# Field and interactions of a pancake vortex

A pancake vortex is a point in one layer of a stack of superconducting sheets around which the phase of the superconducting order parameter winds once, while the phases of the other layers have no winding. We derive its magnetic field, called the Clem field, and then the force between two pancakes in the same layer and in different layers. SI units are used throughout.

## 1. Premises and conventions

The layers lie in the planes $z_n=ns$, where $n$ is an integer and $s$ is the period. Cylindrical coordinates are $(\rho,\varphi,z)$, so that $\rho$ is a distance measured parallel to the layers, and

$$r=\sqrt{\rho^2+z^2}$$

is the distance in three dimensions. The magnetic field is $\mathbf b=\nabla\times\mathbf A$. With $q$ the positive elementary charge, the flux quantum is $\Phi_0=h/2q$. The results rest on four premises.

1. **Geometry.** The stack is infinite, and its layers are identical, infinitely thin and unbounded. The permeability is $\mu_0$ everywhere, the fields are static, and no external field is applied.
2. **London limit.** Layer $n$ has an order parameter $|\psi|e^{-i\theta_n}$ of fixed amplitude. It holds $\nu$ Cooper pairs per unit area, each of charge $-2q$ and mass $m$. Vortex cores are treated as points, so their radius is taken to be small compared with the distances at which fields and forces are evaluated.
3. **No Josephson coupling.** No pairs tunnel between layers. The energy therefore has no term that depends on the phase difference between layers, and no current flows along $z$.
4. **Dense stack.** The period $s$ is much smaller than the penetration depth $\lambda$ defined below, and sums over layers are replaced by integrals over $z$. Section 8 derives the effect of this replacement at large $\rho$.

## 2. Sheet current and energy

The velocity of a pair follows from its canonical momentum, $-\hbar\nabla\theta_n=m\mathbf v_n-2q\mathbf A$. We write this as

$$m\mathbf v_n=-2q\,(\mathbf S_n-\mathbf A),\qquad \mathbf S_n=\frac{\Phi_0}{2\pi}\nabla\theta_n .$$

In relations for a layer, gradients are two-dimensional and $\mathbf A$ means the in-plane part of the vector potential at $z_n$. The sheet current, a current per unit width, is $\mathbf g_n=-2q\nu\mathbf v_n$. Defining the in-plane London penetration depth by $1/\lambda^2=4\mu_0q^2\nu/(ms)$ gives

$$\mathbf g_n=\frac{s}{\mu_0\lambda^2}\,(\mathbf S_n-\mathbf A). \tag{1}$$

The free energy is the kinetic energy of the pairs, $\nu m v_n^2/2$ per unit area of each layer, plus the energy of the field:

$$\mathcal F=\sum_n\frac{s}{2\mu_0\lambda^2}\int|\mathbf S_n-\mathbf A|^2\,d^2\rho+\frac{1}{2\mu_0}\int b^2\,d^3r . \tag{2}$$

In equilibrium $\mathcal F$ is stationary with respect to $\mathbf A$. Varying $\mathbf A$ and integrating the field term by parts gives Ampère's law,

$$\nabla\times\mathbf b=\mu_0\sum_n\mathbf g_n\,\delta(z-z_n). \tag{3}$$

The divergence of a curl vanishes, so $\nabla\cdot\mathbf g_n=0$ in each layer. Equations (1) and (3) are linear, so the fields and currents of several pancakes add.

We use three abbreviations:

$$\Lambda=\frac{2\lambda^2}{s},\qquad \eta=\frac{\lambda}{\Lambda}=\frac{s}{2\lambda},\qquad \varepsilon_0=\frac{\Phi_0^2}{4\pi\mu_0\lambda^2}. \tag{4}$$

Here $\Lambda$ is the Pearl length of one layer, and $\eta$ is a pure number, small by premise 4. The quantity $\varepsilon_0$ is an energy per unit length, not the vacuum permittivity. In Gaussian units it is written $(\Phi_0/4\pi\lambda)^2$.

## 3. The field equation for one pancake

Put a pancake at the origin of layer 0, so that $\theta_0=\varphi$ and the other phases are constant. Then $\mathbf S_n=\delta_{n0}\mathbf S$, where $\delta_{n0}$ is 1 for $n=0$ and 0 otherwise, and

$$\mathbf S=\frac{\Phi_0}{2\pi\rho}\,\hat{\boldsymbol\varphi},\qquad \nabla\times\mathbf S=\Phi_0\,\delta^2(\boldsymbol\rho)\,\hat{\mathbf z}. \tag{5}$$

The second relation follows from Stokes' theorem: the circulation of $\mathbf S$ is $\Phi_0$ on every circle around the origin, however small.

The source is azimuthal and independent of $\varphi$, so we seek a potential $\mathbf A=A(\rho,z)\,\hat{\boldsymbol\varphi}$. This form gives circular currents, which satisfy $\nabla\cdot\mathbf g_n=0$. Inserting (1) into (3) yields

$$\nabla\times\mathbf b+\frac{\mathbf A}{\lambda^2}\,s\sum_n\delta(z-z_n)=\frac{s}{\lambda^2}\,\mathbf S\,\delta(z). \tag{6}$$

The right side is the driving current of the phase winding, confined to layer 0. The second term on the left is the screening response of all layers, layer 0 included. The comb $s\sum_n\delta(z-z_n)$ has mean value 1, and by premise 4 we replace it by that mean:

$$\nabla\times\mathbf b+\frac{\mathbf A}{\lambda^2}=\frac{s}{\lambda^2}\,\mathbf S\,\delta(z). \tag{7}$$

Now take the $z$ component of the curl of (7). Since $\nabla\cdot\mathbf b=0$, we have $\nabla\times\nabla\times\mathbf b=-\nabla^2\mathbf b$. With (5) the result is a screened Poisson equation with a point source:

$$-\nabla^2b_z+\frac{b_z}{\lambda^2}=\frac{s\Phi_0}{\lambda^2}\,\delta^3(\mathbf r). \tag{8}$$

## 4. The Clem field

### Component normal to the layers

Both the operator and the source in (8) are spherically symmetric. Put $b_z=w(r)/r$, for which $\nabla^2b_z=w''/r$ at $r>0$. Then $w''=w/\lambda^2$, and the solution that decays at infinity is $w=Ce^{-r/\lambda}$.

To find $C$, integrate (8) over a small sphere around the origin. By Gauss's theorem the first term tends to $4\pi C$ as the sphere shrinks, while the second tends to zero. Hence $4\pi C=s\Phi_0/\lambda^2$, or $C=\Phi_0/(2\pi\Lambda)$, and

$$\boxed{\,b_z=\frac{\Phi_0}{2\pi\Lambda r}\,e^{-r/\lambda}\,} \tag{9}$$

The penetration depth sets the range of this field, and the Pearl length sets its amplitude.

### Flux and vector potential

Let $\Phi(\rho,z)$ be the flux through a coaxial disc of radius $\rho$ at height $z$. At fixed $z$ we have $\rho\,d\rho=r\,dr$, which cancels the $1/r$ in (9):

$$\Phi(\rho,z)=\frac{\Phi_0}{\Lambda}\int_{|z|}^{r}e^{-r'/\lambda}\,dr'=\eta\,\Phi_0\left(e^{-|z|/\lambda}-e^{-r/\lambda}\right). \tag{10}$$

The total flux through the plane at height $z$ is thus $\eta\Phi_0e^{-|z|/\lambda}$. A pancake sends the fraction $\eta$ of a flux quantum through its own layer. By Stokes' theorem the vector potential is

$$A(\rho,z)=\frac{\Phi(\rho,z)}{2\pi\rho}. \tag{11}$$

### Component along the layers

The radial field is $b_\rho=-\partial A/\partial z$. Differentiating (10), with $\partial r/\partial z=z/r$ and $\eta/\lambda=1/\Lambda$, gives

$$b_\rho=\frac{\Phi_0}{2\pi\Lambda\rho}\left(\operatorname{sgn}(z)\,e^{-|z|/\lambda}-\frac{z}{r}\,e^{-r/\lambda}\right). \tag{12}$$

Across $z=0$ this component jumps by $\Phi_0/(\pi\Lambda\rho)$. That equals $(s/\lambda^2)\,\Phi_0/(2\pi\rho)$, the jump required by the source in (7).

As $\rho$ grows at fixed $z$, the field $b_z$ dies exponentially, whereas the first term of (12) falls as $1/\rho$. Integrating $2\pi\rho\,b_\rho$ over $z>0$ at large $\rho$ gives $\Phi_0\lambda/\Lambda=\eta\Phi_0$. The flux therefore enters radially below layer 0, crosses that layer around the pancake, and leaves radially above it, within a height of order $\lambda$.

### Currents

Inserting (5), (10) and (11) into (1) gives the azimuthal sheet current in each layer. With $r_n=\sqrt{\rho^2+z_n^2}$,

$$g_n(\rho)=\frac{s\Phi_0}{2\pi\mu_0\lambda^2\rho}\left[\delta_{n0}-\eta\left(e^{-|z_n|/\lambda}-e^{-r_n/\lambda}\right)\right]. \tag{13}$$

Because $r_n>|z_n|$, the difference in round brackets lies between 0 and 1. The current in layer 0 therefore circulates in the sense of the phase winding, and the currents in all other layers circulate in the opposite sense.

## 5. The force on a second pancake

Add a second pancake of the same winding sense at the in-plane position $\mathbf R$ in layer $n$. It contributes $\mathbf S'=\mathbf S(\boldsymbol\rho-\mathbf R)$ to $\mathbf S_n$. We find the force on it from the energy change in a small displacement $\delta\mathbf R$.

Since $\mathcal F$ is stationary with respect to $\mathbf A$, the readjustment of $\mathbf A$ contributes nothing at first order. What remains, by (1) and (2), is

$$\delta\mathcal F=\int\mathbf g_n\cdot\delta\mathbf S'\,d^2\rho .$$

The current of the second pancake itself is symmetric about its centre and singles out no direction, so it gives no force. We may therefore take $\mathbf g_n$ to be the current (13) of the first pancake.

The displacement changes $\mathbf S'$ by $-(\delta\mathbf R\cdot\nabla)\mathbf S'$. For a constant vector $\mathbf a$, the identity $\nabla(\mathbf a\cdot\mathbf S')=(\mathbf a\cdot\nabla)\mathbf S'+\mathbf a\times(\nabla\times\mathbf S')$ holds. Together with (5) it gives

$$\delta\mathbf S'=-\nabla(\delta\mathbf R\cdot\mathbf S')+\Phi_0\,(\delta\mathbf R\times\hat{\mathbf z})\,\delta^2(\boldsymbol\rho-\mathbf R).$$

The gradient term drops out on integration by parts. The current has no divergence, and the boundary term vanishes because its integrand falls as $1/\rho^2$ on a circle whose length grows as $\rho$. The delta function leaves

$$\delta\mathcal F=\Phi_0\,\mathbf g_n\cdot(\delta\mathbf R\times\hat{\mathbf z})=-\Phi_0\,(\mathbf g_n\times\hat{\mathbf z})\cdot\delta\mathbf R .$$

The force is thus $\Phi_0\,\mathbf g_n\times\hat{\mathbf z}$, with the current evaluated at $\mathbf R$. Since $\hat{\boldsymbol\varphi}\times\hat{\mathbf z}=\hat{\boldsymbol\rho}$, it is radial and equal to $f_n=\Phi_0g_n$, where a positive value means repulsion. Writing $\rho$ for the in-plane separation of the two pancakes and using (4) and (13),

$$\boxed{\,f_n(\rho)=\frac{2\varepsilon_0s}{\rho}\left[\delta_{n0}-\eta\left(e^{-|z_n|/\lambda}-e^{-r_n/\lambda}\right)\right]} \tag{14}$$

Reversing the winding of one pancake reverses the sign of the force.

## 6. Interaction energies

Define the interaction energy by $f_n=-dU_n/d\rho$, which fixes it up to a constant $C_n$. The terms of (14) proportional to $1/\rho$ integrate to logarithms. For the term with $e^{-r/\lambda}$, use

$$\frac{d\rho}{\rho}=\frac{r\,dr}{r^2-z^2}=\frac12\left(\frac{1}{r-|z|}+\frac{1}{r+|z|}\right)dr$$

and the exponential integral $E_1(x)=\int_x^\infty e^{-t}\,dt/t$. The integral of $e^{-r/\lambda}/\rho$ from $\rho$ to infinity is then

$$H(\rho,z)=\frac12e^{-|z|/\lambda}E_1\!\left(\frac{r-|z|}{\lambda}\right)+\frac12e^{|z|/\lambda}E_1\!\left(\frac{r+|z|}{\lambda}\right),$$

and the energy is

$$U_n=2\varepsilon_0s\left[\delta_{n0}\ln\frac{\lambda}{\rho}+\eta\,e^{-|z_n|/\lambda}\ln\frac{\rho}{\lambda}+\eta\,H(\rho,z_n)\right]+C_n . \tag{15}$$

### Same layer

For $n=0$, equations (14) and (15) become

$$f_0=\frac{2\varepsilon_0s}{\rho}\left[1-\eta\left(1-e^{-\rho/\lambda}\right)\right],$$

$$U_0=2\varepsilon_0s\left[(1-\eta)\ln\frac{\lambda}{\rho}+\eta\,E_1\!\left(\frac{\rho}{\lambda}\right)\right]+C_0 . \tag{16}$$

The bracket in $f_0$ falls from 1 at $\rho\ll\lambda$ to $1-\eta$ at $\rho\gg\lambda$ and stays between these values. Integrating the force from any reference distance $\rho_0$ therefore gives

$$\boxed{\,U_0(\rho)-U_0(\rho_0)\simeq2\varepsilon_0s\,\ln\frac{\rho_0}{\rho}\,} \tag{17}$$

at all separations, with an error smaller than the fraction $\eta$ of the right side.

The repulsion is not cut off at $\lambda$, although $b_z$ is. The reason is contained in (1) and (10): the force is set by $\mathbf S-\mathbf A$, and the flux through the layer cancels at most the fraction $\eta$ of $\mathbf S$. For two pancakes of opposite winding the sign of (17) is reversed, so the work needed to separate them grows without bound.

### Different layers

For $n\neq0$ the first term of (14) is absent:

$$f_n=-\frac{s}{2\lambda}\,\frac{2\varepsilon_0s}{\rho}\left(e^{-|z_n|/\lambda}-e^{-r_n/\lambda}\right). \tag{18}$$

This force is attractive at every $\rho>0$, so the energy is lowest when the two pancakes lie on a common axis. Its magnitude is less than $s/(2\lambda)$ times the unscreened same-layer force $2\varepsilon_0s/\rho$.

For small offsets, $\rho\ll|z_n|$ and $\rho^2\ll\lambda|z_n|$, the expansion $r_n\simeq|z_n|+\rho^2/(2|z_n|)$ gives a linear restoring force:

$$f_n\simeq-\frac{\eta\,\varepsilon_0s}{\lambda|z_n|}\,e^{-|z_n|/\lambda}\,\rho .$$

For large offsets, $r_n-|z_n|\gg\lambda$, the second exponential in (18) and the function $H$ die out, leaving

$$\boxed{\,U_n\simeq\frac{s}{2\lambda}\,e^{-|z_n|/\lambda}\;2\varepsilon_0s\,\ln\frac{\rho}{\lambda}+C_n\,} \tag{19}$$

For $|z_n|\ll\lambda\ll\rho$, the interlayer attraction thus has the same logarithmic form as the same-layer repulsion, with the opposite sign and a strength smaller by the factor $s/(2\lambda)$.

## 7. A straight column of pancakes

Place one pancake in every layer, all on the $z$ axis. Their fields add, and premise 4 turns $\sum_n$ into $s^{-1}\int dz$. The substitution $z=\rho\sinh u$, for which $r=\rho\cosh u$, produces the integral representations of the modified Bessel functions $K_0$ and $K_1$:

$$\int_{-\infty}^{\infty}\frac{e^{-r/\lambda}}{r}\,dz=2K_0(\rho/\lambda),\qquad \int_{-\infty}^{\infty}e^{-r/\lambda}\,dz=2\rho\,K_1(\rho/\lambda).$$

The radial field (12) is odd in $z$ and sums to zero. The sum of (9) is

$$B_z=\frac{\Phi_0}{2\pi\lambda^2}\,K_0(\rho/\lambda),$$

the London field of an Abrikosov vortex line. By (10), its total flux is $(\eta\Phi_0/s)\,2\lambda=\Phi_0$.

The force of the column on one further pancake at distance $\rho$ is the sum of (14):

$$f_{\rm col}=\frac{2\varepsilon_0s}{\rho}\left[1-\frac{\eta}{s}\bigl(2\lambda-2\rho K_1(\rho/\lambda)\bigr)\right]=\frac{2\varepsilon_0s}{\lambda}\,K_1(\rho/\lambda). \tag{20}$$

The $1/\rho$ terms cancel because $2\lambda\eta/s=1$. Each layer supplies an attraction of relative strength $\eta\,e^{-|z_n|/\lambda}$, and these add up to the strength of the one same-layer repulsion. What remains decays exponentially for $\rho\gg\lambda$.

## 8. Discrete layers at large distance

The effect of averaging the comb can be found at large $\rho$ by returning to (6). Its azimuthal component, multiplied by $-2\pi\rho$ and written with (11), is

$$\frac{\partial^2\Phi}{\partial z^2}+2\pi\rho\,\frac{\partial b_z}{\partial\rho}=\frac{s}{\lambda^2}\sum_n(\Phi-\Phi_0\delta_{n0})\,\delta(z-z_n).$$

As $\rho\to\infty$ the flux tends to a limit independent of $\rho$, and the term with the radial derivative drops out. The limiting flux is then linear in $z$ between layers, with a jump of slope at each layer. For $P_n=\Phi(\infty,z_n)/\Phi_0$ the jumps give

$$P_{n+1}-2P_n+P_{n-1}=4\eta^2\,(P_n-\delta_{n0}).$$

Try $P_n=P_0e^{-\gamma|n|}$. The equations with $n\neq0$ require $2\cosh\gamma-2=4\eta^2$, that is, $\sinh(\gamma/2)=\eta$. The equation with $n=0$ then requires $P_0\sinh\gamma=2\eta^2$. Since $\sinh\gamma=2\eta\sqrt{1+\eta^2}$,

$$P_n=\frac{\eta}{\sqrt{1+\eta^2}}\,\exp\bigl(-2|n|\operatorname{arsinh}\eta\bigr). \tag{21}$$

The averaged result (10) is $P_n=\eta\,e^{-2\eta|n|}$. To leading order, discreteness lowers the amplitude by the fraction $\eta^2/2$ and the decay rate by the fraction $\eta^2/6$. The sum of (21) over all layers is $P_0\coth(\gamma/2)=1$, so the cancellation of the $1/\rho$ force in (20) holds for discrete layers as well.

## 9. Numerical illustration

Take a model stack of the Bi$_2$Sr$_2$CaCu$_2$O$_8$ kind, with an assumed period $s$ = 1.5 nm, an assumed penetration depth $\lambda$ = 200 nm, point cores and no Josephson coupling. The numbers that follow are those of this model.

With $\Phi_0$ = 2.068 × 10⁻¹⁵ Wb, the definitions (4) give $\Lambda$ = 5.33 × 10⁴ nm, $\eta$ = 0.00375 and $\varepsilon_0$ = 6.77 × 10⁻¹² J/m. The energy scale of the interaction is $2\varepsilon_0s$ = 127 meV. One pancake sends a flux of 7.75 × 10⁻¹⁸ Wb through its own layer, and the discreteness correction to this flux is the fraction $\eta^2/2$ = 7.0 × 10⁻⁶.

The table lists the field (9) in the plane of the pancake, the same-layer force $f_0$, the force $f_1$ on a pancake in the adjacent layer, and the force (20) of a whole column.

| $\rho$ (nm) | $b_z(\rho,0)$ (T) | $f_0$ (N) | $f_1$ (N) | $-f_1/f_0$ | $f_{\rm col}$ (N) |
|---|---|---|---|---|---|
| 20 | 2.79 × 10⁻⁴ | 1.02 × 10⁻¹² | −3.35 × 10⁻¹⁶ | 3.30 × 10⁻⁴ | 1.00 × 10⁻¹² |
| 200 | 1.14 × 10⁻⁵ | 1.01 × 10⁻¹³ | −2.38 × 10⁻¹⁶ | 0.00235 | 6.11 × 10⁻¹⁴ |
| 2000 | 1.40 × 10⁻¹⁰ | 1.01 × 10⁻¹⁴ | −3.78 × 10⁻¹⁷ | 0.00374 | 1.89 × 10⁻¹⁸ |

From the first row to the last, $b_z$ falls by a factor of 2.0 × 10⁶, while the product $\rho f_0$ falls by 0.34 percent. In the last row the ratio $-f_1/f_0$ is within one percent of $s/(2\lambda)$, and the attraction of the other layers has reduced the force of a column to the fraction 1.9 × 10⁻⁴ of the force of a single pancake.

The magnitude of the force on a pancake is plotted against $\rho$ on logarithmic axes, for $s$ = 1.5 nm and $\lambda$ = 200 nm. The same-layer repulsion $f_0$ keeps its $1/\rho$ form through $\rho=\lambda$, whereas the force $f_{\rm col}$ of a whole column follows it only for $\rho\ll\lambda$ and decays exponentially for $\rho\gg\lambda$. The attraction $-f_1$ between pancakes in adjacent layers is far weaker than $f_0$ and stays below $\eta$ times the unscreened force $2\varepsilon_0s/\rho$, coming close to this bound for $\rho\gg\lambda$.

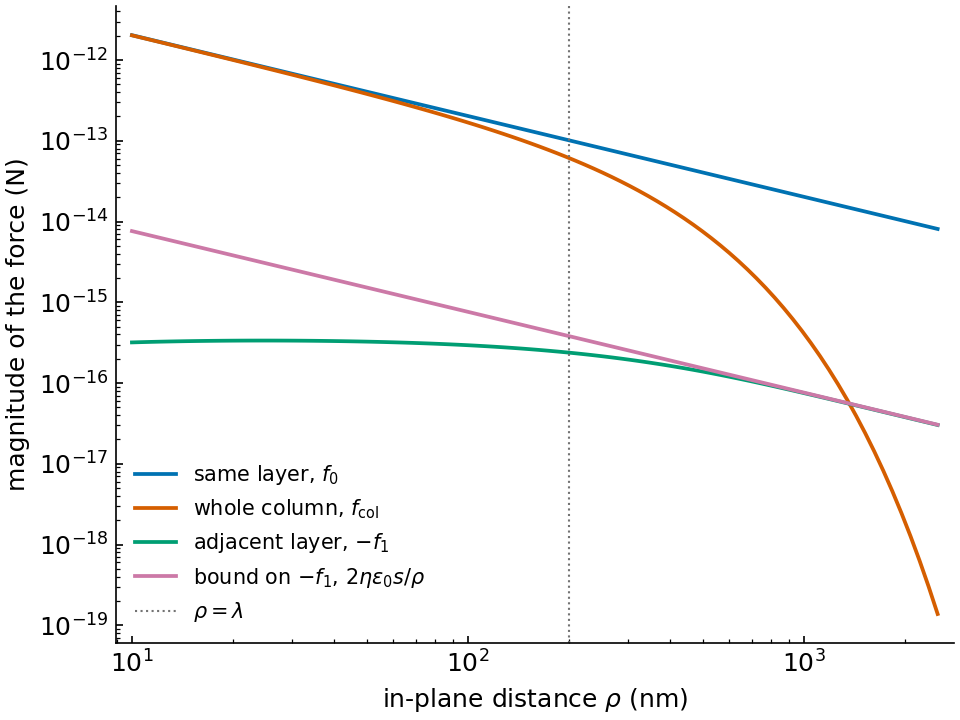

When two pancakes in the same layer move apart from 20 nm to 2000 nm, the energy (16) drops by 582.4 meV, compared with 583.7 meV from the pure logarithm (17). For two pancakes in adjacent layers, the same change of offset raises the energy (15) by 1.31 meV.